# Aufbau and the no-unfilled-shells theorem

At a global minimum of the unconstrained Hartree-Fock energy, every occupied orbital energy lies strictly below every virtual one:

$$\varepsilon_a-\varepsilon_i\;\ge\;\langle ia\|ia\rangle\;>\;0 .$$

The occupied orbitals therefore belong to the $N$ lowest eigenvalues of the Fock operator, and no degenerate level is partly filled. The proof compares the minimum with determinants in which one orbital has been swapped.

## Premises and conventions

Atomic units are used: lengths in bohr, energies in hartree.

1. The $N$ electrons have the Hamiltonian $H=\sum_m h(m)+\sum_{m<n}1/r_{mn}$, with $h$ Hermitian and free of electron-electron terms. A constant nuclear repulsion changes no energy difference and is omitted.
2. Spin-orbitals $\varphi_p(x)$, with $x=(\mathbf r,\sigma)$, are taken from a space of finite dimension $M>N$. All integrals over functions of this space are finite.
3. The energy is minimised over **all** normalised single determinants built from this space. Spatial orbitals may differ for different spins, a spin-orbital may mix both spins, and no spatial symmetry is imposed. This is the meaning of "unconstrained".

A minimum exists: the energy is a continuous function of the orbital coefficients, and the sets of $N$ orthonormal vectors in a space of finite dimension form a compact set.

Indices $i,j$ denote occupied orbitals, $a,b$ virtual ones, and $p,q$ any orbital. The two-electron integrals are

$$\langle pq|rs\rangle=\iint \frac{\varphi_p^*(x_1)\varphi_q^*(x_2)\varphi_r(x_1)\varphi_s(x_2)}{r_{12}}\,dx_1dx_2,\qquad \langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle .$$

Integration over $x$ includes the sum over spin. The Coulomb and exchange integrals are $J_{ia}=\langle ia|ia\rangle$ and $K_{ia}=\langle ia|ai\rangle$, so that $\langle ia\|ia\rangle=J_{ia}-K_{ia}$.

## Step 1: the minimum supplies Fock eigenfunctions

The Slater-Condon rules give the energy of a determinant $\Phi$:

$$E=\sum_i h_{ii}+\tfrac12\sum_{ij}\langle ij\|ij\rangle .$$

Define the Fock operator through its matrix elements,

$$F_{pq}=h_{pq}+\sum_j\langle pj\|qj\rangle .$$

Now rotate one occupied orbital towards a virtual one, $\varphi_i\to\cos\theta\,\varphi_i+e^{i\gamma}\sin\theta\,\varphi_a$. The orbitals stay orthonormal, so the new determinant is admissible. To first order in $\theta$ the change of $\varphi_i$ is $\theta e^{i\gamma}\varphi_a$. The index $i$ occurs in either place of the double sum, which cancels the factor $\tfrac12$. Hence

$$\left.\frac{dE}{d\theta}\right|_{0}=2\,\mathrm{Re}\Big[e^{i\gamma}\Big(h_{ia}+\sum_j\langle ij\|aj\rangle\Big)\Big]=2\,\mathrm{Re}\,\big(e^{i\gamma}F_{ia}\big).$$

At a minimum this vanishes for every phase $\gamma$, so $F_{ia}=0$ for every pair.

The matrix of $F$ thus splits into an occupied and a virtual block. A unitary mixing of occupied orbitals multiplies $\Phi$ by a phase. It also leaves $F$ unchanged, because $F$ depends on the occupied orbitals through $\sum_j\varphi_j(x)\varphi_j^*(x')$. A mixing of virtual orbitals changes neither. Each block can therefore be diagonalised without altering the state, and from here on

$$F\varphi_p=\varepsilon_p\varphi_p .$$

## Step 2: the energy of a swap

Replace $\varphi_i$ by $\varphi_a$ and keep the other $N-1$ orbitals as they are. Call the new determinant $\Phi_i^a$. The terms of $E$ without the index $i$ cancel in the difference:

$$E(\Phi_i^a)-E(\Phi)=h_{aa}-h_{ii}+\sum_{j\ne i}\big(\langle aj\|aj\rangle-\langle ij\|ij\rangle\big).$$

The orbital energies contain the same sums. Since $\langle ii\|ii\rangle=0$,

$$\varepsilon_i=h_{ii}+\sum_{j\neq i}\langle ij\|ij\rangle .$$

For the virtual orbital the sum runs over all $N$ occupied orbitals, including $i$:

$$\varepsilon_a=h_{aa}+\sum_{j\ne i}\langle aj\|aj\rangle+\langle ai\|ai\rangle .$$

Interchanging the names of the two electrons shows $\langle ai\|ai\rangle=\langle ia\|ia\rangle$. Subtraction gives

$$\boxed{E(\Phi_i^a)-E(\Phi)=\varepsilon_a-\varepsilon_i-\langle ia\|ia\rangle}$$

The last term arises because $\varepsilon_a$ counts the repulsion with an electron in $\varphi_i$, and that electron has left.

No expansion was made here. The identity holds for the full replacement with the orbitals held fixed.

## Step 3: the global minimum bounds the gap

$\Phi_i^a$ is a normalised single determinant from the same space, so premise 3 admits it. Its energy cannot lie below the global minimum, and therefore

$$\varepsilon_a-\varepsilon_i\ge\langle ia\|ia\rangle=J_{ia}-K_{ia}.$$

Stationarity alone does not give this step.

## Step 4: the bound is strictly positive

Let

$$D(x_1,x_2)=\varphi_i(x_1)\varphi_a(x_2)-\varphi_a(x_1)\varphi_i(x_2).$$

Expand $|D|^2$, divide by $r_{12}$ and integrate. Each of the two squared products gives $J_{ia}$. The cross terms give $-2K_{ia}$, where $K_{ia}$ is real because interchanging the electrons turns the integral into its complex conjugate. Thus

$$J_{ia}-K_{ia}=\frac12\iint\frac{|D(x_1,x_2)|^2}{r_{12}}\,dx_1dx_2 .$$

The integrand is nowhere negative. Orthonormality gives $\iint|D|^2dx_1dx_2=2$, so $D$ differs from zero on a set of positive measure. Since $1/r_{12}>0$, the integral is strictly positive.

## Step 5: Aufbau and filled shells

There are finitely many pairs $(i,a)$, and each satisfies $\varepsilon_a>\varepsilon_i$. Hence

$$\max_i\varepsilon_i<\min_a\varepsilon_a .$$

**Aufbau.** The occupied orbitals carry the $N$ lowest eigenvalues of $F$, counted with multiplicity.

**No unfilled shells.** Suppose an eigenvalue $\varepsilon$ of $F$ were partly filled. By Step 1 its eigenspace has a basis of occupied and virtual canonical orbitals, and a partly filled level would contain at least one of each. For that pair the left side of the bound is $\varepsilon-\varepsilon=0$ while the right side is positive, a contradiction. Each eigenspace of $F$ is entirely occupied or entirely empty.

**Consequence.** For any $\mu$ between the highest occupied and the lowest virtual energy, the occupied space is the span of all eigenfunctions of $F$ with $\varepsilon_p<\mu$. The operator $F$ of the minimum thus fixes the determinant up to a phase.

## What spin does to the bound

Let $\varphi_i$ and $\varphi_a$ each have a definite spin, with spatial parts $f_i$ and $f_a$. The exchange integral contains the spin overlap of the two orbitals twice. Therefore

- equal spins: $\langle ia\|ia\rangle=J-K$;
- opposite spins: $\langle ia\|ia\rangle=J$,

where $J$ and $K$ are now integrals over the spatial parts. The global minimum has to satisfy both kinds of bound.

A restricted closed-shell calculation places two electrons in each occupied spatial orbital. A single swap leaves that class of determinants. A minimum within the class is thus not protected by Step 3, and its gap may violate a bound. The hydrogen molecule shows this.

## Numerical illustration: H₂ in a minimal basis

### The model

Each proton carries one normalised Gaussian,

$$\chi_A=(2\zeta/\pi)^{3/4}e^{-\zeta|\mathbf r-\mathbf A|^2},$$

with the assumed exponent $\zeta=$ 0.3 bohr⁻². All numbers below belong to this model. The overlap at distance $R$ is $S=e^{-\zeta R^2/2}$. The products $\chi_A^2$ and $\chi_B^2$ are normalised Gaussians of exponent $2\zeta$ at the protons, and $\chi_A\chi_B$ is $S$ times such a Gaussian at the midpoint.

Poisson's equation gives the potential $\mathrm{erf}(\sqrt p\,d)/d$ for a normalised Gaussian charge of exponent $p$. For a proton and an orbital product, $p=2\zeta$. For two orbital products, folding the two Gaussians into one gives $p=\zeta$. At $d=0$ the limit is $2\sqrt{p/\pi}$. With the kinetic integrals this yields

$$h_{AA}=\tfrac32\zeta-2\sqrt{\tfrac{2\zeta}{\pi}}-\frac{\mathrm{erf}(\sqrt{2\zeta}R)}{R},\qquad h_{AB}=S\Big[\tfrac{\zeta}{2}(3-\zeta R^2)-\frac4R\,\mathrm{erf}\big(\sqrt{2\zeta}\tfrac R2\big)\Big],$$

and, with $(\cdot|\cdot)$ for the repulsion of two products,

$$U=(AA|AA)=2\sqrt{\zeta/\pi},\quad V=(AA|BB)=\frac{\mathrm{erf}(\sqrt\zeta R)}{R},$$

$$X=(AA|AB)=\frac{2S}{R}\,\mathrm{erf}\big(\sqrt\zeta\tfrac R2\big),\quad Y=(AB|AB)=S^2U .$$

Symmetry fixes the orbitals $g_1=(\chi_A+\chi_B)/\sqrt{2(1+S)}$ and $g_2=(\chi_A-\chi_B)/\sqrt{2(1-S)}$. Inserting them gives

$$h_1=\frac{h_{AA}+h_{AB}}{1+S},\quad h_2=\frac{h_{AA}-h_{AB}}{1-S},$$

$$J_{11}=\frac{U+V+4X+2Y}{2(1+S)^2},\quad J_{22}=\frac{U+V-4X+2Y}{2(1-S)^2},$$

$$J_{12}=\frac{U+V-2Y}{2(1-S^2)},\quad K_{12}=\frac{U-V}{2(1-S^2)} .$$

Since $\mathrm{erf}(t)<2t/\sqrt\pi$ for $t>0$, we have $U>V$ and $K_{12}>0$.

### The restricted solution

With both electrons in $g_1$, the orbital energies are $\varepsilon_1=h_1+J_{11}$ and $\varepsilon_2=h_2+2J_{12}-K_{12}$. The gap is

$$\Delta_{\rm R}=h_2-h_1+2J_{12}-K_{12}-J_{11}.$$

The equal-spin swap demands $\Delta_{\rm R}\ge J_{12}-K_{12}$, and the spin-flip swap demands $\Delta_{\rm R}\ge J_{12}$. Because $K_{12}>0$, the second demand is the stronger one.

### The global minimum

Let $E_1=2h_1+J_{11}$ and $E_2=2h_2+J_{22}$ be the energies with $g_1$ or $g_2$ doubly occupied, and $E_T=h_1+h_2+J_{12}-K_{12}$ the triplet energy. Number the spin-orbitals $g_1\alpha,g_1\beta,g_2\alpha,g_2\beta$ as 1 to 4, and expand any determinant in the pairs, with coefficients $C_{pq}$. These are $2\times2$ minors of the orbital coefficients, so

$$C_{12}C_{34}-C_{13}C_{24}+C_{14}C_{23}=0 .$$

Put $A=|C_{12}|$, $B=|C_{34}|$ and $w=1-A^2-B^2$. The relation implies $2AB\le w$, hence $A+B\le1$. The two doubly occupied pairs are coupled by $K_{12}$. Inversion symmetry separates them from the other four pairs, whose energies are $E_T$ (three times) and $E_T+2K_{12}$. Consequently

$$\langle H\rangle\ge E_T+Q(A,B),\qquad Q=A^2(E_1-E_T)+B^2(E_2-E_T)-2ABK_{12}.$$

$Q$ is homogeneous of degree two. If it is negative, scaling $A$ and $B$ up to $A+B=1$ does not raise it. On that line, with $B=x$, the bound is attained by the determinant with

$$\varphi_\alpha=\sqrt{1-x}\,g_1+\sqrt x\,g_2,\qquad \varphi_\beta=\sqrt{1-x}\,g_1-\sqrt x\,g_2 ,$$

one electron of each spin. The global minimum is therefore the lower of $E_T$ and the minimum over $0\le x\le1$ of

$$E(x)=E_T+Q(1-x,x).$$

Setting $dE/dx=0$ gives

$$x_0=\frac{J_{11}-J_{12}+2K_{12}-(h_2-h_1)}{J_{11}+J_{22}-2J_{12}+4K_{12}} .$$

The denominator is positive, since $J_{11}+J_{22}-2J_{12}$ is the self-repulsion of the charge $g_1^2-g_2^2$ and cannot be negative. So $E(x)$ is convex. At the four distances below, $x_0<1$ and the minimum of $E(x)$ lies below $E_T$. The global minimum thus has $x=\max(0,x_0)$.

The virtual $\alpha$ orbital is $\varphi_\alpha'=-\sqrt x\,g_1+\sqrt{1-x}\,g_2$. The spin-flip bound is its repulsion with $\varphi_\beta$:

$$J_{\rm flip}=x(1-x)(J_{11}+J_{22})+\big[x^2+(1-x)^2\big]J_{12}+4x(1-x)K_{12}.$$

The repulsion of the two occupied orbitals is

$$J_{\alpha\beta}=(1-x)^2J_{11}+x^2J_{22}+2x(1-x)(J_{12}-2K_{12}).$$

The function $D$ of Step 4 keeps its modulus when $g_1$ and $g_2$ are rotated into $\varphi_\alpha$ and $\varphi_\alpha'$, so the equal-spin bound remains $J_{12}-K_{12}$. The gap at the minimum follows as

$$\Delta=(1-2x)(h_2-h_1)+J_{\rm flip}-J_{\alpha\beta}+J_{12}-K_{12}.$$

Inversion interchanges $\varphi_\alpha$ and $\varphi_\beta$, so the $\beta$ orbitals give the same gap and bounds.

### Numbers

Distances are in bohr, energies in hartree.

| $R$ | $\Delta_{\rm R}$ | $J_{12}-K_{12}$ | $J_{12}$ | $x$ | $\Delta$ | $J_{\rm flip}$ |
|---|---|---|---|---|---|---|
| 1.5 | 0.8761 | 0.3840 | 0.5010 | 0 | 0.8761 | 0.5010 |
| 3 | 0.4998 | 0.3056 | 0.4618 | 0.1816 | 0.6180 | 0.5586 |
| 4 | 0.3466 | 0.2465 | 0.4322 | 0.3624 | 0.6180 | 0.6053 |
| 5 | 0.2407 | 0.1997 | 0.4089 | 0.4507 | 0.6180 | 0.6162 |

The restricted gap exceeds $J_{12}-K_{12}$ in every row. It nevertheless falls below $J_{12}$ in the last two rows, so a spin-flip swap lowers the energy there and the restricted solution is not the global minimum.

The restricted solution already ceases to minimise $E(x)$ at $R=$ 2.43 bohr, where $x_0=0$. The spin-flip bound is first reached with equality at the larger distance $R=$ 3.27 bohr, where $E_1=E_T$ on the interval searched, from 3 to 4 bohr. The second row lies between these two distances: both swap tests are passed, yet $x>0$. The swap bounds are necessary for a global minimum, but they are not sufficient.

At the true minimum, $\Delta$ exceeds both $J_{12}-K_{12}$ and $J_{\rm flip}$ in all four rows, as the theorem requires.

Gap and spin-flip bound are plotted against $R$ at fixed $\zeta=$ 0.3 bohr⁻², for the restricted solution and for the minimum of $E(x)$. The two solutions coincide up to $R=$ 2.43 bohr and then separate. The restricted gap falls through its bound at $R=$ 3.27 bohr, while the gap at the minimum of $E(x)$ stays above its own bound, which comes close to it at large $R$.

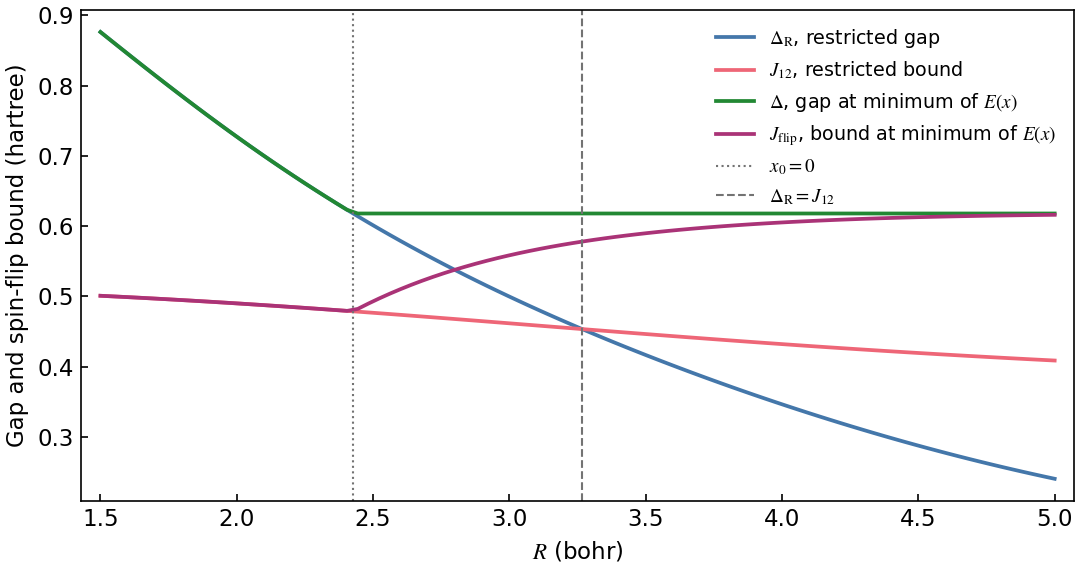

